# Longitudinal energy fraction in a high-aperture point image

**Result.** A linearly polarised beam of uniform intensity fills an aplanatic pupil of half angle $\alpha$. With $c=\cos\alpha$, the share of the electric energy in the focal plane that belongs to the axial component $E_z$ is

$$\eta=\frac{\int|E_z|^2\,dx\,dy}{\int\left(|E_x|^2+|E_y|^2+|E_z|^2\right)dx\,dy}=\frac{(1-c)(2+c)}{6},$$

and $\eta\to 1/3$ as $\alpha\to\pi/2$.

I apply it to a dry ArF lens at NA 0.93, and I get it twice: once by Fourier analysis of the focal field, once by a balance of energy and axial momentum.

## Model and conventions

I model the lens by its image side. A collimated beam travelling along $+z$, with electric amplitude $E_0\hat{\mathbf x}$ across a circular pupil, is focused at the origin. The image space is vacuum, so $\mathrm{NA}=\sin\alpha$, and $\alpha<\pi/2$. The time factor is $e^{-i\omega t}$, and $k=\omega/v$ with $v$ the speed of light.

A focused ray has the direction

$$\mathbf s=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta),\qquad 0\le\theta\le\alpha.$$

The lens obeys the sine condition: a ray at height $h$ in the pupil leaves with $h=f\sin\theta$, where $f$ is the focal length. It transmits all rays without loss and turns the field vectors of each ray rigidly, by the rotation $R(\theta,\phi)$ that carries $\hat{\mathbf z}$ into $\mathbf s$ about the axis perpendicular to both. All rays reach the focus in phase.

The sine condition fixes how much of the beam goes into each direction. A pupil patch has the area

$$dA=h\,dh\,d\phi=f^2\sin\theta\cos\theta\,d\theta\,d\phi=f^2\cos\theta\,d\Omega,\qquad d\Omega=\sin\theta\,d\theta\,d\phi. \tag{1}$$

## Route A: plane waves in the focal plane

**The polarisation of each ray.** I split $\hat{\mathbf x}$ into its radial part $\cos\phi$ and its azimuthal part $-\sin\phi$. The rotation tips the radial unit vector into $(\cos\theta\cos\phi,\cos\theta\sin\phi,-\sin\theta)$ and leaves the azimuthal unit vector $(-\sin\phi,\cos\phi,0)$ alone. The refracted ray therefore has the unit polarisation vector $\mathbf e=R\hat{\mathbf x}$ with components

$$e_x=\cos\theta\cos^2\phi+\sin^2\phi,\quad e_y=-(1-\cos\theta)\sin\phi\cos\phi,\quad e_z=-\sin\theta\cos\phi. \tag{2}$$

**The strength of each ray.** Let the far field in the direction cone be a spherical wave of strength $\mathbf A(\mathbf s)$, meaning an amplitude $|\mathbf A|/r$ at distance $r$ from the focus. Equal power before and after the lens requires $|\mathbf A|^2d\Omega=E_0^2\,dA$. With (1),

$$\mathbf A=fE_0\sqrt{\cos\theta}\;\mathbf e. \tag{3}$$

**The focal field.** The Debye–Wolf integral, with a constant phase dropped, writes the field near the focus as a sum of plane waves:

$$\mathbf E(\mathbf r)=\frac{k}{2\pi}\int\mathbf A(\mathbf s)\,e^{ik\mathbf s\cdot\mathbf r}\,d\Omega. \tag{4}$$

I now change variables to the transverse direction cosines $p=\sin\theta\cos\phi$ and $q=\sin\theta\sin\phi$. Their area element is $dp\,dq=\sin\theta\cos\theta\,d\theta\,d\phi=\cos\theta\,d\Omega$. In the plane $z=0$ each Cartesian component becomes a two-dimensional Fourier integral,

$$E_j(x,y,0)=\frac{k}{2\pi}\int\frac{A_j}{\cos\theta}\,e^{ik(px+qy)}\,dp\,dq. \tag{5}$$

**From the plane to the pupil.** Plancherel's theorem for this pair of variables reads

$$\int\left|\int g\,e^{ik(px+qy)}dp\,dq\right|^2dx\,dy=\left(\frac{2\pi}{k}\right)^2\int|g|^2\,dp\,dq$$

for square-integrable $g$. Here $g$ is bounded, because $\cos\theta\ge c>0$ in the cone, and its support is finite, so the condition is met. The factors of $k$ cancel:

$$\int|E_j|^2dx\,dy=\int\frac{|A_j|^2}{\cos^2\theta}\,dp\,dq=\int\frac{|A_j|^2}{\cos\theta}\,d\Omega. \tag{6}$$

The factor $1/\cos\theta$ in (6) is cancelled by the factor $\cos\theta$ in $|\mathbf A|^2$ from (3). What is left is a plain average over solid angle:

$$\int|E_j|^2dx\,dy=f^2E_0^2\int e_j^2\,d\Omega. \tag{7}$$

**The azimuthal averages.** The averages of $\cos^4\phi$ and $\sin^4\phi$ are $3/8$, that of $\sin^2\phi\cos^2\phi$ is $1/8$, and that of $\cos^2\phi$ is $1/2$. Hence

$$\overline{e_x^2}=\frac{3\cos^2\theta+2\cos\theta+3}{8},\qquad \overline{e_y^2}=\frac{(1-\cos\theta)^2}{8},\qquad \overline{e_z^2}=\frac{\sin^2\theta}{2}.$$

They add up to 1, as they must for a unit vector.

**The polar integral.** The solid angle of the cone is $2\pi(1-c)$. With $\mu=\cos\theta$, equation (7) gives

$$\eta=\frac{1}{2(1-c)}\int_c^1(1-\mu^2)\,d\mu=\frac{1}{2(1-c)}\left(\frac23-c+\frac{c^3}{3}\right).$$

The bracket factorises: $2-3c+c^3=(1-c)^2(2+c)$. One factor $1-c$ cancels, and

$$\boxed{\;\eta=\frac{(1-c)(2+c)}{6}\;}$$

The same integral over the other two averages gives their shares,

$$\eta_x=\frac{5+2c+c^2}{8},\qquad \eta_y=\frac{(1-c)^2}{24},$$

and I check that $\eta_x+\eta_y+\eta=1$ for every $c$.

## Route B: energy and axial momentum

Here I never take the $z$ component of an individual ray's polarisation. I find the difference between transverse and axial energy from the momentum that the beam carries, and the sum from the energy it carries.

**Two plane integrals.** Let $U$ be the time-averaged electromagnetic energy per unit length along $z$, obtained by integrating the energy density over a plane of constant $z$. I split it as $U=U_\perp+U_z$, where

$$U_z=\frac14\int\left(\varepsilon_0|E_z|^2+\mu_0|H_z|^2\right)dx\,dy$$

and $U_\perp$ holds the $x$ and $y$ components in the same way. The flux of $z$ momentum through the plane is the integral of the Maxwell stress component, with the sign chosen so that momentum carried towards $+z$ counts as positive. Its time average is

$$\Pi=\frac14\int\left[\varepsilon_0\left(|E_x|^2+|E_y|^2-|E_z|^2\right)+\mu_0\left(|H_x|^2+|H_y|^2-|H_z|^2\right)\right]dx\,dy=U_\perp-U_z.$$

Sum and difference together give

$$\frac{U_z}{U}=\frac12\left(1-\frac{\Pi}{U}\right). \tag{8}$$

**The electric share equals the total share.** Equation (8) contains electric and magnetic energy, and I need the electric part. In the incoming beam $Z_0\mathbf H=E_0\hat{\mathbf y}$, with $Z_0=\sqrt{\mu_0/\varepsilon_0}$. The lens turns $\mathbf E$ and $\mathbf H$ of each ray by the same rotation, and in vacuum their Cartesian components obey the same wave equation. So $Z_0\mathbf H$ near the focus is the electric field that a $y$-polarised beam of the same amplitude would produce. The lens is rotationally symmetric, and that field is therefore the original electric field turned by a quarter turn about the axis. Such a turn changes neither the plane integral of the squared $z$ component nor that of the whole squared vector. Electric and magnetic energies are equal in both $U_z$ and $U$, and thus

$$\eta=\frac{U_z}{U}.$$

**Moving the plane.** Next I show that $U$ and $\Pi$ may be evaluated far from the focus. Let $\psi$ be any Cartesian component of $\mathbf E$ or $\mathbf H$. It contains plane waves that travel forward inside the cone, so it obeys

$$\partial_z\psi=iK\psi,\qquad K=\sqrt{k^2+\partial_x^2+\partial_y^2}.$$

On fields limited to this cone, $K$ is a real function of the Hermitian operator $\partial_x^2+\partial_y^2$, with a positive argument under the root. It is therefore Hermitian itself, and

$$\frac{d}{dz}\int|\psi|^2dx\,dy=\int\left[(iK\psi)^*\psi+\psi^*(iK\psi)\right]dx\,dy=0.$$

Both $U$ and $\Pi$ are sums of such integrals. They have the same values in every plane of constant $z$, the focal plane included.

**The far plane.** I take the plane to $z\to-\infty$ in the free-space continuation of the converging wave. For a smooth pupil amplitude, stationary phase leaves one ray at each point there. A hard-edged pupil can be approximated by smooth ones in the mean square, and the evolution in $z$ preserves mean-square differences, so the limits of $U$ and $\Pi$ carry over to it.

Locally the field is a plane wave along $\mathbf s$ with energy density $u$. Its power per unit area normal to $\mathbf s$ is $uv$, and its flux of $z$ momentum along $z$ is $u\cos^2\theta$. A patch $dS$ of the plane shows the ray the area $\cos\theta\,dS$ and passes the power $dP=uv\cos\theta\,dS$. Hence

$$dU=u\,dS=\frac{dP}{v\cos\theta},\qquad d\Pi=u\cos^2\theta\,dS=\frac{\cos\theta\,dP}{v}. \tag{9}$$

An oblique ray thus contributes more energy per axial length than an axial ray of the same power, and less axial momentum.

**Adding the rays.** The pupil has the uniform intensity $J$, so (1) gives $dP=Jf^2\sin\theta\cos\theta\,d\theta\,d\phi$. I insert this in (9) and integrate over the cone:

$$U=\frac{2\pi Jf^2}{v}\int_0^\alpha\sin\theta\,d\theta=\frac{2\pi Jf^2}{v}(1-c),$$

$$\Pi=\frac{2\pi Jf^2}{v}\int_0^\alpha\cos^2\theta\sin\theta\,d\theta=\frac{2\pi Jf^2}{v}\,\frac{1-c^3}{3}.$$

Their ratio is $\Pi/U=(1+c+c^2)/3$. Equation (8) then yields

$$\eta=\frac12\left(1-\frac{1+c+c^2}{3}\right)=\frac{2-c-c^2}{6}=\frac{(1-c)(2+c)}{6},$$

the same as in Route A.

## Limits and a weighting trap

For a small half angle, $1-c\to\alpha^2/2$ and $2+c\to3$, so $\eta\to\alpha^2/4$. For $\alpha\to\pi/2$, $c\to0$ and $\eta\to1/3$. In between,

$$\frac{d\eta}{d\alpha}=\frac{\sin\alpha\,(1+2c)}{6}>0,$$

and the fraction grows steadily with aperture.

I have to keep the weighting straight. If I average $e_z^2$ over the rays with their power as weight, the extra factor $\cos\theta$ stays in both integrals and the answer is

$$\eta_P=\frac{\int_0^\alpha\sin^3\theta\cos\theta\,d\theta}{2\int_0^\alpha\sin\theta\cos\theta\,d\theta}=\frac{\sin^2\alpha}{4}.$$

This is a different quantity. The two differ by

$$\eta-\eta_P=\frac{(1-c)^2}{12},$$

which is positive for any nonzero aperture. The reason is in (9): at equal power, oblique rays put more energy into a plane of constant $z$, and they are the ones with the larger axial field.

The plot below shows $\eta$ and $\eta_P$ against the half angle $\alpha$, with the dry ArF lens at NA 0.93 marked by the vertical line. The curves nearly coincide at small angles and separate steadily towards the hemisphere, where $\eta$ reaches 33.3 per cent and $\eta_P$ only 25 per cent.

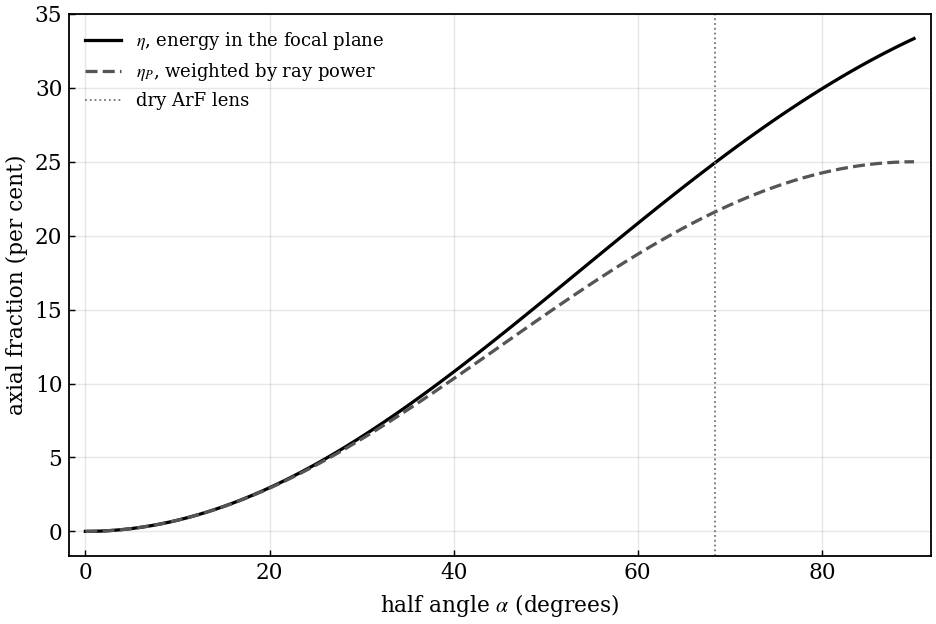

## The dry ArF lens

At NA 0.93 the half angle is 68.4 degrees and $c$ is 0.368. The wavelength has cancelled, so I don't need it. The shares of the focal-plane electric energy are:

| Component | Share in per cent |
|---|---|
| $E_x$, along the input polarisation | 73.4 |
| $E_y$, across it | 1.67 |
| $E_z$, along the axis | 25.0 |

About a quarter of the electric energy is axial. Route B reaches this through the ratio $\Pi/U$, which is 0.501 here. The power-weighted average $\eta_P$ would be 21.6 per cent.

For comparison I run the same formula at two lower apertures:

| NA | $\eta$ in per cent |
|---|---|
| 0.5 | 6.40 |
| 0.75 | 15.0 |
| 0.93 | 25.0 |

These are values for the point image of the model in vacuum, without a resist or any other interface near the focus.

## What each route assumes

**Both routes** use the sine condition, lossless transmission, a rigid turn of each ray's field vectors, uniform pupil intensity, linear input polarisation and a vacuum image space. Both work with $\alpha<\pi/2$ and reach the hemisphere as a limit of the final formula. Both also rest on the field being a superposition of forward plane waves inside the cone.

**Route A** assumes in addition:

- The Debye–Wolf integral (4) represents the field in the whole focal plane.
- The polarisation vector (2) is known for every ray.
- Plancherel's theorem applies, which the bounded pupil function ensures.

It makes no use of the magnetic field. It also needs no common phase of the rays: a factor $e^{i\Phi(\mathbf s)}$ with real $\Phi$ drops out of $|A_j|^2$ in (6). A pure phase aberration of any shape, equal for all field components, therefore redistributes the axial energy within the plane and leaves $\eta$ as it is. Defocus is the special case $\Phi=kz\cos\theta$.

**Route B** assumes in addition:

- Electric and magnetic fields are related by a quarter turn, which I drew from the rotational symmetry of the lens.
- The evolution in $z$ is generated by a Hermitian $K$.
- The far field tends to rays in the mean square.

It needs neither the components in (2) nor the Fourier integral (5). The quarter-turn argument covers phase aberrations that are unchanged by a quarter turn about the axis, rotationally symmetric ones among them.

The routes meet in one identity. Route A averages $\tfrac12\sin^2\theta$ over the solid angle of the cone, and Route B averages $\tfrac12(1-\cos^2\theta)$ over the same solid angle. In A the factor $\tfrac12$ is the azimuthal mean of $\cos^2\phi$. In B it comes from solving a sum and a difference for one of their two terms.